# Coercive field from a film-spanning critical nucleus

**Lecturer:** Take a reversed domain of radius $r$ and length $l$ along the field. Let $E>0$ be the magnitude of a field that favours the reversed polarisation. Relative to the film without the domain, its energy is

$$W(r,l)=-A_1E\,r^2l+B\,r\,l+C\,\frac{r^4}{l},$$

with positive $A_1$, $B$ and $C$ that do not depend on $r$, $l$ or $E$. The terms are the gain in the field, the cost of the domain wall and the depolarisation energy. The critical nucleus is the saddle point of $W$, at $(r_*,l_*)$. The coercive field $E_c$ is defined by $l_*=d$, where $d$ is the film thickness. The claim is

$$E_c=\frac{5B}{6A_1}\left(\frac{6C}{B}\right)^{1/3}d^{-2/3}.$$

**Student:** I object already. A nucleus that fills the film cannot lengthen, so why may you vary $l$ freely?

**Lecturer:** The saddle is found for unrestricted $l$, and its length is then compared with $d$. That comparison is a premise. We shall find $l_*\propto E^{-3/2}$, so below $E_c$ the free saddle is longer than the film, and above $E_c$ it fits inside.

## Route 1: balance of the two derivatives

**Lecturer:** At the saddle both derivatives vanish:

$$\frac{\partial W}{\partial r}=-2A_1E\,rl+Bl+\frac{4Cr^3}{l}=0,\qquad
\frac{\partial W}{\partial l}=-A_1E\,r^2+Br-\frac{Cr^4}{l^2}=0.$$

Divide the first by $l$ and the second by $r$, and write $x=Cr^3/l^2$:

$$-2A_1Er+B+4x=0,\qquad -A_1Er+B-x=0.$$

The second gives $A_1Er=B-x$. Put into the first, this gives $-B+6x=0$, so $x=B/6$ and

$$r_*=\frac{5B}{6A_1E},\qquad l_*=\left(\frac{6C}{B}\right)^{1/2}r_*^{3/2}.$$

**Student:** Vanishing derivatives could also mean a minimum. Then it would be no barrier.

**Lecturer:** Check the second derivatives at that point:

$$W_{rr}=\frac{B\,l_*}{3r_*},\qquad W_{ll}=\frac{B\,r_*}{3l_*},\qquad W_{rl}=-\frac{4B}{3}.$$

Hence $W_{rr}W_{ll}-W_{rl}^2=-5B^2/3<0$, and the point is a saddle. Its energy is

$$W_*=r_*l_*\left(-\frac{5B}{6}+B+\frac{B}{6}\right)=\frac{B\,r_*l_*}{3}.$$

Now set $l_*=d$. This gives $r_*=(B/6C)^{1/3}d^{2/3}$, and $E_c=5B/(6A_1r_*)$ becomes

$$E_c=\frac{5B}{6A_1}\left(\frac{6C}{B}\right)^{1/3}d^{-2/3}.$$

## Route 2: the lowest pass, found from inequalities

**Student:** A saddle is a local statement. Perhaps some other path goes around it at lower energy.

**Lecturer:** Then derive the barrier without derivatives. Let $r_0=B/(A_1E)$ and $u=r/r_0$. The energy becomes

$$W=B(1-u)\,r\,l+\frac{Cr^4}{l}.$$

For $0<u<1$ both terms are positive. A sum of two positive numbers is at least twice the square root of their product, so

$$W\ge W_v(r)=2\sqrt{BC}\;r^{5/2}\sqrt{1-u}.$$

Equality holds when the two terms are equal, which means

$$l^2=\frac{Cr^3}{B(1-u)}.$$

This curve is the floor of a valley: at each radius it gives the length of lowest energy.

**Student:** And the highest point of the valley floor?

**Lecturer:** Since $r=ur_0$, $W_v^2$ is proportional to $u^5(1-u)$. Take the six positive numbers $u/5$, five times, and $1-u$. Their sum is 1, so their mean is $1/6$. The geometric mean does not exceed the arithmetic mean, which gives

$$\left(\frac{u}{5}\right)^5(1-u)\le\left(\frac16\right)^6,$$

with equality when $u/5=1-u$, or $u=5/6$. The top of the valley floor is at $r=5r_0/6$.

**Student:** You still have not excluded a detour.

**Lecturer:** For $r\le r_0$ the energy is positive, so a state with $W<0$ has $r>r_0$. A continuous path to it from a vanishingly small radius must cross $r=5r_0/6$. There its energy is at least $W_v(5r_0/6)$, whatever its length. No detour goes lower.

**Student:** Does any path manage with just that much?

**Lecturer:** Follow the valley floor to a radius close to $r_0$, where $l$ is large and $W_v$ is small. Then widen the domain at fixed $l$ up to $r=2r_0$. The term $B(1-u)rl$ falls during this step, because $u(1-u)$ decreases for $u>1/2$. The other term stays at or below $16Cr_0^4/l$. Starting close enough to $r_0$ therefore keeps the whole step below the top of the valley. At $r=2r_0$ the first term is $-2Br_0l$, so $W<0$ for large enough $l$. The lowest barrier is thus $W_v(5r_0/6)$.

Put $u=5/6$ and $l=d$ into the equation of the valley floor:

$$d^2=\frac{6C}{B}\left(\frac{5B}{6A_1E_c}\right)^3.$$

Solving for the field gives

$$E_c=\frac{5B}{6A_1}\left(\frac{6C}{B}\right)^{1/3}d^{-2/3},$$

the same result.

## A thickness series put to the test

**Student:** I have a series of $\mathrm{Hf_{1/2}Zr_{1/2}O_2}$ films in mind. How would I see a departure?

**Lecturer:** We have no measured values here, so use a model ferroelectric oxide film. Its assumed coefficients are $A_1=$ 0.8 C/m², $B=$ 0.05 J/m² and $C=$ 1.2 × 10⁹ J/m³. At $d=$ 10 nm the formula gives $E_c=$ 588 kV/cm, with $r_*=$ 0.886 nm and $W_*=$ 0.921 eV.

For the test itself you need no coefficients. Between a thin and a thick film define

$$p=\frac{\ln(E_{\rm thin}/E_{\rm thick})}{\ln(d_{\rm thick}/d_{\rm thin})}.$$

The law requires $p=2/3$. Here is an invented series:

| Thickness (nm) | Coercive field (kV/cm) |
|---|---|
| 5 | 750 |
| 10 | 590 |
| 20 | 370 |

The thicker pair gives $p=$ 0.673, the thinner pair $p=$ 0.346.

**Student:** Neither is exactly $2/3$. Reading errors could explain both.

**Lecturer:** Let each reading equal the true field times $1+e$, with $|e|\le\delta$ and $\delta=$ 0.03. The logarithm of a ratio of two readings then shifts by at most $\ln[(1+\delta)/(1-\delta)]$. For a thickness ratio of 2, $p$ shifts by at most

$$\frac{1}{\ln 2}\,\ln\frac{1+\delta}{1-\delta},$$

which is 0.0866. The thicker pair differs from $2/3$ by less than this, the thinner pair by more. The invented series therefore departs from the scaling between its two thinnest films.

The straight line passes close to the reading of the thickest film but well above that of the thinnest, where it gives 937 kV/cm instead of 750 kV/cm. Plotted on logarithmic axes are the invented readings and the law $E_c\propto d^{-2/3}$, with its prefactor fixed by the reading of 590 kV/cm at 10 nm.

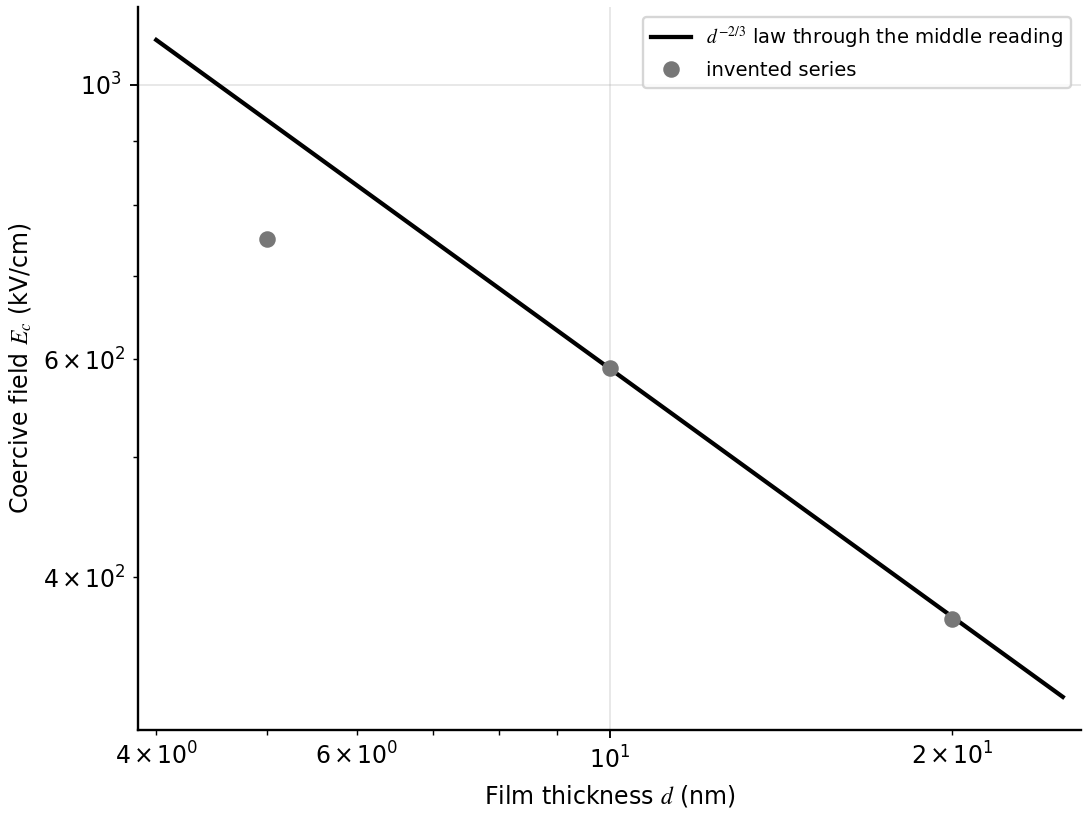

**Student:** So nucleation is refuted there?

**Lecturer:** The set of premises is refuted, not one chosen member. Rewrite the result as

$$E_cd^{2/3}=\frac56\,6^{1/3}\,G,\qquad G=\frac{B^{2/3}C^{1/3}}{A_1}.$$

If the energy form and the criterion $l_*=d$ are kept, but the coefficients may differ from film to film, the readings as they stand require $G$ in the thinnest film to be 0.801 times its value in the middle one. They do not say whether $A_1$, $B$ or $C$ changed.

**Student:** Then would agreement at least prove the coefficients constant?

**Lecturer:** No. Multiply $B$ by 8 and $A_1$ by 4, and $G$ is unchanged. Agreement tests the combination $G$, not its parts.

## What each route assumes

**Student:** If both routes start from the same $W$, what have I gained from the second?

**Lecturer:** Compare their premises.

- **Both routes** take the three-term energy, positive coefficients independent of $r$, $l$ and $E$, and the criterion $l_*=d$. The power $d^{-2/3}$ also needs $G$ to be the same in every film of the series.
- **Route 1** needs the energy formula only in a neighbourhood of the saddle, since it uses first and second derivatives there. It identifies a saddle but does not compare it with distant paths.
- **Route 2** needs the formula along whole paths, from vanishing radius to $r>r_0$. In return it proves that no path has a lower barrier. It does not need differentiability.

**Student:** Does the wider premise cost anything?

**Lecturer:** Yes. On the valley floor $l/r=\sqrt{Cr/[B(1-u)]}$, which tends to zero with $r$. Route 2 therefore applies the formula to flat domains as well as long ones. If the formula is granted for long domains alone, Route 1 still holds whenever the saddle itself is long, while the proof about all paths is lost.